Misfit energy of two screening-charge segments

A molecule enclosed by a grounded conductor induces on it a screening charge that cancels the field of the molecule outside. When two enclosed molecules touch, the conductor between them carries the screening density σ of one molecule on one face and the density σ′ of the other on the opposite face. The misfit energy is the work needed to remove the conductor from this contact. We first find the cost of an arbitrary change in the screening charge, then reduce the cost for one contact to a geometric integral, and finally evaluate the coefficient for a uniform disc and for the discretised conductor-like screening model (COSMO).

1. Premises and conventions

We use SI units and classical electrostatics. Potentials vanish at infinity, and e is the positive elementary charge. "Charge" means the charge assigned to the molecules and to the conductor; the bound charge of the dielectric introduced below is accounted for by its permittivity.

P1. Each molecule m is a fixed, bounded charge density ρ_m lying wholly inside a cavity with closed surface S_m. Cavities may touch but do not overlap, and they keep their shapes and positions while the conductor is removed.

P2. The electronic polarisability of the molecules is represented by a uniform linear dielectric of relative permittivity ε∞ ≥ 1 that fills all space. A unit charge at r′ then produces at r the potential

g(r, r′) = f_pol/(4πε₀|r − r′|), with f_pol = 1/ε∞. (1)

This defines the polarisation factor f_pol. Unpolarisable molecules have f_pol = 1.

P3. In the reference state every cavity surface is covered by a grounded perfect conductor of vanishing thickness.

P4. The cavity surfaces are divided into segments of area a. A contact consists of two flat segments of different molecules that coincide on a plane region D. The screening density is uniform over each of the two, with the values σ and σ′.

P5. Removing the conductor from a contact means bringing the conductor's charge on D to zero while the screening charge everywhere else is held at its reference value.

Charge is taken from or returned to ground at zero potential, so the ground does no work. The reversible work of any change is therefore the change in the electrostatic energy U, which for a linear dielectric includes the work of polarisation.

2. The screened reference state

Consider first one molecule, and let φ_m be the potential of ρ_m calculated with the kernel (1). Its screening density σ_m is fixed by the condition that the total potential Φ_m vanish on the conductor:

Φ_m(r) = φ_m(r) + ∫ g(r, r′) σ_m(r′) dS′ = 0 for r on S_m. (2)

Both terms contain the factor f_pol, so for a given ρ_m the density σ_m does not depend on ε∞.

Outside S_m there is no charge. There Φ_m obeys Laplace's equation, and it vanishes both on S_m and at infinity. By the uniqueness theorem for the Dirichlet problem it vanishes throughout the exterior. Gauss's law, applied to a surface enclosing the cavity, then gives

∫ σ_m dS = −∫ ρ_m dV. (3)

Applied to a thin box straddling the conductor, the same law shows that σ_m is −ε₀ε∞ times the outward normal field just inside the cavity wall. This fixes the sign convention: the screening density is negative where field lines run from the molecule to the conductor, as they do at a positive site, and positive where they run the other way.

Now assemble several screened molecules. Each Φ_m vanishes on and outside its own surface, and hence on every other cavity surface. The sum of the individual solutions therefore satisfies the conductor condition for the whole assembly. The interaction energy of two screened molecules is the integral of the charge of one, screening charge included, times the total potential of the other, and this is zero. Thus neither the screening densities nor the energy of the reference state depends on how the molecules are packed.

Let S be the union of the cavity surfaces, with each contact counted once, and let q₀ be the reference surface density on S. On an unpaired segment q₀ is the screening density of the molecule to which the segment belongs. On a contact the two faces of the conductor coincide, by P3 and P4, and their charges add:

q₀ = s on D, where s = σ + σ′. (4)

The quantity s is the net screening density of the contact.

3. The cost of changing the screening charge

For two surface densities v and w on S define

(v|w) = ∫∫ v(r) g(r, r′) w(r′) dS dS′. (5)

This form is linear in each argument, and it is symmetric because g is. Let φ be the sum of the molecular potentials φ_m. With an arbitrary density q on S, the electrostatic energy is

U[q] = U₀ + ∫ q φ dS + ½ (q|q). (6)

The first term is the energy of the molecular charges among themselves, which is constant by P1. The second is their interaction with the surface charge. The third is the energy of the surface charge in its own field, where the factor ½ prevents each pair of charge elements from being counted twice.

By Section 2 the reference density satisfies

φ(r) + ∫ g(r, r′) q₀(r′) dS′ = 0 for r on S. (7)

Put q = q₀ + δq in (6). Symmetry of the form gives ½ (q|q) = ½ (q₀|q₀) + (δq|q₀) + ½ (δq|δq), so that

U[q₀ + δq] − U[q₀] = ∫ δq(r) [φ(r) + ∫ g(r, r′) q₀(r′) dS′] dS + ½ (δq|δq). (8)

The square bracket vanishes by (7), and the change in energy is

ΔU = ½ (δq|δq). (9)

Since U is a quadratic functional, the expansion (8) is complete and δq need not be small. The molecular charges have dropped out: the cost of any departure from the screened state is the self-energy of the change in surface charge.

Let δφ be the potential produced by δq. Gauss's law and an integration by parts turn (9) into an integral over all space,

ΔU = (ε₀ε∞/2) ∫ |∇δφ|² dV ≥ 0. (10)

The reference state is therefore the minimum of U, and taking away any part of the screening charge costs energy.

A sphere provides a check of (9) and a result needed in Section 6. Place a spherically symmetric charge Q in a concentric cavity of radius b. By (3) and symmetry, q₀ = −Q/(4πb²). Removing the whole conductor means δq = Q/(4πb²), a uniform shell whose potential on itself is f_pol Q/(4πε₀b). Equation (9) gives

ΔU = f_pol Q²/(8πε₀b). (11)

The same energy follows directly from the fields. Inside the cavity the field is unchanged, while outside it rises from zero to Q/(4πε₀ε∞r²). Integrating the energy density, ε₀ε∞/2 times the square of this field, with the volume element 4πr² dr from b to infinity gives Q²/(8πε₀ε∞b), in agreement with (11).

4. Removing the conductor from one contact

By P5 the final surface density is zero on D and equal to q₀ elsewhere. With (4),

δq = −s on D, and δq = 0 elsewhere. (12)

Taking away the conductor is thus equivalent to laying a sheet of density −(σ + σ′) over the contact in the fully screened system. Insert (12) and (1) into (9), and call the resulting cost the misfit energy E:

E = f_pol s² J/(8πε₀), where J = ∫_D ∫_D dS dS′/|r − r′|. (13)

The integral J has the dimension of length cubed. If all lengths in D are multiplied by λ, each area element gains a factor λ² and the distance a factor λ, so J is multiplied by λ³. The area is multiplied by λ². For a given shape it follows that J = J₁ a^(3/2), where the pure number J₁ is the integral for that shape scaled to unit area. Hence

E = C f_pol a^(3/2) (σ + σ′)²/ε₀, with C = J₁/(8π). (14)

We define the misfit constant α′ by writing the energy of one contact as

E = (α′/2)(σ + σ′)², so that α′ = 2C f_pol a^(3/2)/ε₀. (15)

In this convention α′ includes the area of the contact: E is an energy per contact and not per unit area.

The positive sign can be traced term by term. In the reference state the charge on D has the self-energy E. It lies at zero total potential, so the potential of all other charges on D is the negative of its own, and its interaction with them is −2E. Its net contribution to U is E − 2E = −E, and this contribution is lost when the charge is removed.

The perfect square arises because the two segments occupy the same region. Their two self-energies, proportional to σ² and σ′², and their mutual energy, proportional to 2σσ′, all contain the same integral J. For σ′ = −σ the three terms cancel. The conductor at such a contact carries no net charge, and removing it changes no field.

If P5 is relaxed, so that the charge on the remaining conductor may readjust while D stays uncharged, U is minimised over a set of densities that includes the one used in (12). The cost then lies between zero, by (10), and E. Equation (14) is consequently an upper bound for the cost of removal with readjustment.

5. The coefficient of a uniform disc

Let D be a disc of radius R, so that a = πR². We carry out the inner integral of J first. For a point P at distance u from the centre, define

V(u) = ∫_D dS′/|r_P − r′|.

Use polar coordinates (t, θ) centred on P, with θ measured from the outward radial direction. The area element is t dt dθ and the distance is t, so the singular factor cancels and the integrand becomes dt dθ. The integral over t is the distance from P to the rim in the direction θ.

A point on the line through P lies on the rim when u² + 2ut cos θ + t² = R², that is, when

t = −u cos θ ± √(R² − u² sin²θ).

The distances in the opposite directions θ and θ + π add up to the difference of these two roots, which is the length of the chord through P. Combining opposite directions gives

V(u) = 2 ∫ √(R² − u² sin²θ) dθ, with θ from 0 to π. (16)

In particular V(0) = 2πR at the centre and V(R) = 4R at the rim.

The outer integral is J = ∫ V(u) 2πu du, with u from 0 to R. The integrand is non-negative, so the order of the integrations over u and θ may be exchanged. The integral over u is elementary:

∫ 4πu √(R² − u² sin²θ) du = (4πR³/3)(1 − |cos θ|³)/sin²θ.

The right side is symmetric about θ = π/2, so we integrate from 0 to π/2 and double the result. On that interval cos θ is non-negative. Cancelling the factor 1 − cos θ from numerator and denominator gives

(1 − cos³θ)/sin²θ = (1 + cos θ + cos²θ)/(1 + cos θ) = cos θ + 1/(1 + cos θ).

The two terms have the antiderivatives sin θ and tan(θ/2), and each contributes 1 between 0 and π/2. Therefore

J = 2 × (4πR³/3) × 2 = 16πR³/3. (17)

The rim value supplies a second derivation. Enlarging a disc of radius r by a ring of width dr adds to J twice the interaction of the ring with the disc, because either point of the pair can lie in the ring. Thus dJ = 2 × 2πr dr × 4r = 16πr² dr, and integration from 0 to R returns (17).

With R = √(a/π), equation (17) gives J₁ = 16/(3√π). By (14) and (15),

C_disc = 2/(3π^(3/2)) = 0.120, and α′ = 0.239 f_pol a^(3/2)/ε₀. (18)

To see how the shape enters, take D to be a square of unit area. Pairs of points whose coordinates differ by x and y in magnitude occur with the weight 4(1 − x)(1 − y) dx dy, for x and y between 0 and 1. Put x = t cos θ and y = t sin θ, and use the symmetry between x and y to restrict θ to the interval from 0 to π/4. Then

J₁ = 8 ∫ dθ ∫ (1 − t cos θ)(1 − t sin θ) dt,

where t runs from 0 to 1/cos θ. The integral over t is 1/(2 cos θ) − sin θ/(6 cos²θ), and the integral over θ gives

J₁ = 4 ln(1 + √2) − (4/3)(√2 − 1). (19)

The coefficient of the square is C = 0.118, which is 1.2 % below that of the disc. The direction of this difference is general. The kernel 1/|r − r′| is positive and decreases with distance, so by the Riesz rearrangement inequality the disc has the largest J among plane regions of a given area. Every flat, uniformly charged contact therefore has C ≤ C_disc.

6. The coefficient of the COSMO diagonal element

In the discretised model the surface density is replaced by segment charges Q_i located at points r_i, at which the molecular potential has the values φ_i. Equation (6) becomes

U = U₀ + Σ_i Q_i φ_i + [f_pol/(8πε₀)] Σ_i Σ_j A_ij Q_i Q_j. (20)

The symmetric matrix A has the dimension of inverse length. Different segments interact as point charges, while the self-interaction of a segment is prescribed through its area:

A_ij = 1/|r_i − r_j| for i ≠ j, and A_ii = κ √(4π/a). (21)

The COSMO diagonal element is defined by κ = 1.07, which we take as an assumed parameter of the model.

The reference charges make (20) stationary. This is the discrete form of (7), and it removes the term linear in the changes δQ_i just as in (8). What remains is

ΔU = [f_pol/(8πε₀)] Σ_i Σ_j A_ij δQ_i δQ_j.

We count the contact as a single element c with reference charge as, the product of its area and its net density. By P5, δQ_c = −as and all other changes vanish. One term of the double sum survives:

E = [f_pol/(8πε₀)] κ √(4π/a) a²s² = [κ/(4√π)] f_pol a^(3/2) s²/ε₀.

This has the form (14), with

C_COSMO = κ/(4√π) = 0.151. (22)

The misfit constant (15) is then

α′ = [κ/(2√π)] f_pol a^(3/2)/ε₀ = 0.30 f_pol a^(3/2)/ε₀, (23)

with the numerical factor rounded to two figures.

The two coefficients can be compared through κ. Equation (13) corresponds to the diagonal element J/a². For the disc this is 16/(3√(πa)), which has the form (21) with κ_disc = 8/(3π) = 0.849. The ratio of the coefficients is therefore C_COSMO/C_disc = κ/κ_disc = 1.26. Since this exceeds one, the bound of Section 5 shows that the COSMO diagonal element is not the self-interaction of any flat, uniformly charged segment.

A value of κ close to the assumed one follows from a different requirement, namely that the whole matrix reproduce the energy (11) of a uniformly charged sphere. Divide the sphere into N equivalent segments, each with area a = 4πb²/N and charge Q/N. The diagonal element is then κ√N/b. Let Λ be the sum of b/|r_i − r_j| over all j ≠ i, which by equivalence is the same for every i. Each row of A sums to (κ√N + Λ)/b, and the discrete self-energy is

[f_pol/(8πε₀)] N (Q/N)² (κ√N + Λ)/b.

Equating this to (11) gives κ√N + Λ = N, or

κ = (N − Λ)/√N. (24)

We evaluate (24) for points at the vertices of three regular solids inscribed in the sphere.

Tetrahedron, N = 4. Each point has three neighbours at the distance b√(8/3). Thus Λ = 3√(3/8) and κ = 1.08.

Octahedron, N = 6. Each point has four neighbours at b√2 and one at 2b. Thus Λ = 2√2 + 1/2 and κ = 1.09.

Cube, N = 8. Each point has three neighbours at 2b/√3, three at b√(8/3) and one at 2b. Thus Λ = 3√3/2 + 3√(3/8) + 1/2 and κ = 1.08.

The largest departure of these three values from the assumed κ is 1.9 %. The condition (24) fixes the sum of a row of A. A diagonal element obtained from it therefore contains the self-interaction of the segment together with the difference between its continuum interactions with the other segments and their point-charge values. Equations (18) and (22) thus belong to two different definitions of the diagonal term, and they share the dependence on a, f_pol and σ + σ′.

7. Many contacts

Remove the conductor from n contacts at once, holding the remaining screening charge fixed. Contact c occupies the region D_c and has the net density s_c. The change δq is now a sum of terms of the form (12), and (9) gives

ΔU = Σ_c (α′/2) s_c² + Σ_(c<d) M_cd s_c s_d, (25)

where M_cd is the integral of g over r in D_c and r′ in D_d. We have taken all contacts to have the same area and the same coefficient C. The misfit energies are the diagonal terms of (25), and the second sum couples different contacts.

Add the statistical premise that, for a given geometry of the contacts, the net densities have zero mean, a common mean square ⟨s²⟩ and no correlation between different contacts. Then ⟨s_c s_d⟩ = 0 for c ≠ d, and the second sum averages to zero. The mean cost is the sum of the mean misfit energies:

⟨ΔU⟩ = n (α′/2)⟨s²⟩ = (na) C f_pol √a ⟨s²⟩/ε₀. (26)

At a fixed total contact area na and fixed ⟨s²⟩, this energy grows as √a. The segment area is therefore a physical parameter of the model: it is the area over which the net density is taken to be uniform, and beyond which it is taken to be uncorrelated.

The sum of the misfit energies also ranks different pairings of the same segments. Let two contacts with the densities (σ₁, σ₂) and (σ₃, σ₄) exchange partners to form (σ₁, σ₃) and (σ₂, σ₄). Each squared density occurs once before the exchange and once after it, so the squares cancel in the difference. The cross terms leave

ΔE = α′(σ₁σ₃ + σ₂σ₄ − σ₁σ₂ − σ₃σ₄) = α′(σ₁ − σ₄)(σ₃ − σ₂). (27)

If σ₁ is the largest and σ₃ the smallest density in a collection of segments, the first bracket is non-negative and the second non-positive. Bringing these two together then cannot raise the sum. Repeating the argument for the remaining segments shows that the sum of misfit energies is least when the largest density is paired with the smallest, the second largest with the second smallest, and so on.

For two segments σ and σ′ that initially face uncharged segments, put σ₁ = σ, σ₃ = σ′ and σ₂ = σ₄ = 0 in (27):

ΔE = α′σσ′. (28)

This is negative for densities of opposite sign. Although no contact has a negative misfit energy, oppositely charged segments lower the sum by pairing with each other, because they give up contacts of greater total misfit.

8. Numerical illustration: ethanol against diethyl ether

Take a contact of area a = 7.5 Å² between the hydroxyl hydrogen of ethanol and the oxygen of diethyl ether. We model the hydrogen as a positive site with an assumed screening density σ = −0.014 e/Å², and the oxygen as a negative site with an assumed density σ′ = +0.016 e/Å². The background permittivity is assumed to be ε∞ = 2, so that f_pol = 0.50. The disc results are those of the model defined by P1 to P5 with these parameters. The COSMO results are those of the discretised model of Section 6, in which the self-interaction of the contact is the diagonal element (21) with the assumed κ = 1.07.

The equivalent disc has the radius R = 1.55 Å, and a^(3/2) = 20.5 Å³. The net density is s = +0.0020 e/Å², so the charge removed with the conductor is as = 0.015 e.

For the disc, (17) shows that the mean of V over the contact is J/a = 16R/3. After the removal the mean potential on the contact is therefore

−f_pol s (16R/3)/(4πε₀) = −0.119 V.

By (9) the cost is half the product of this potential and the added charge −as, which is 0.890 meV. Equation (15) gives the same energy with the coefficient (18), and a larger one with the coefficient (22). Per mole of contacts the values are:

Uniform disc: α′ = 4.29 × 10⁴ kJ mol⁻¹ Å⁴ e⁻² and E = 0.0859 kJ/mol.

COSMO diagonal element: α′ = 5.41 × 10⁴ kJ mol⁻¹ Å⁴ e⁻² and E = 0.108 kJ/mol.

At T = 298 K the molar thermal energy is N_A k_B T = 2.48 kJ/mol. The misfit energy with the COSMO coefficient is thus 0.0437 k_B T.

This energy is what remains after the two densities have largely cancelled. With the same coefficient, the hydrogen segment facing an uncharged segment would cost 5.30 kJ/mol, and the oxygen segment facing an uncharged segment 6.93 kJ/mol. Their mutual contact retains the fraction (σ + σ′)²/(σ² + σ′²) of the sum of these two costs, or 0.88 %, a fraction independent of C, a and f_pol. By (28), forming the hydrogen–oxygen contact from the two contacts with uncharged segments changes the misfit energy by α′σσ′ = −12.1 kJ/mol, which is −4.89 k_B T.

The plot below shows the misfit energy of the hydrogen segment as a function of the density σ′ of its partner, at fixed σ = −0.014 e/Å², a = 7.5 Å² and f_pol = 0.50. The disc and COSMO parabolas differ by the constant factor 1.26, and both vanish at σ′ = −σ, where the contact carries no net charge. The ether oxygen lies close to this minimum, far below the thermal energy, whereas an uncharged partner costs more than the thermal energy with either coefficient.

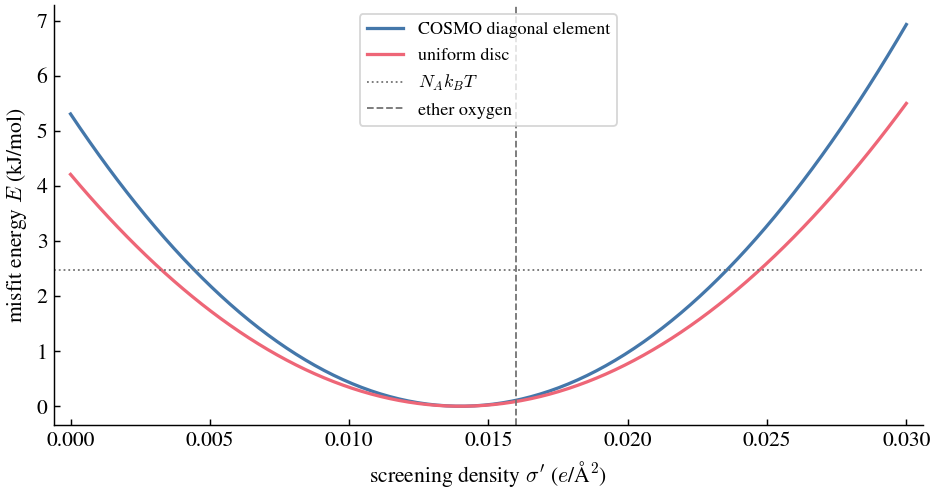

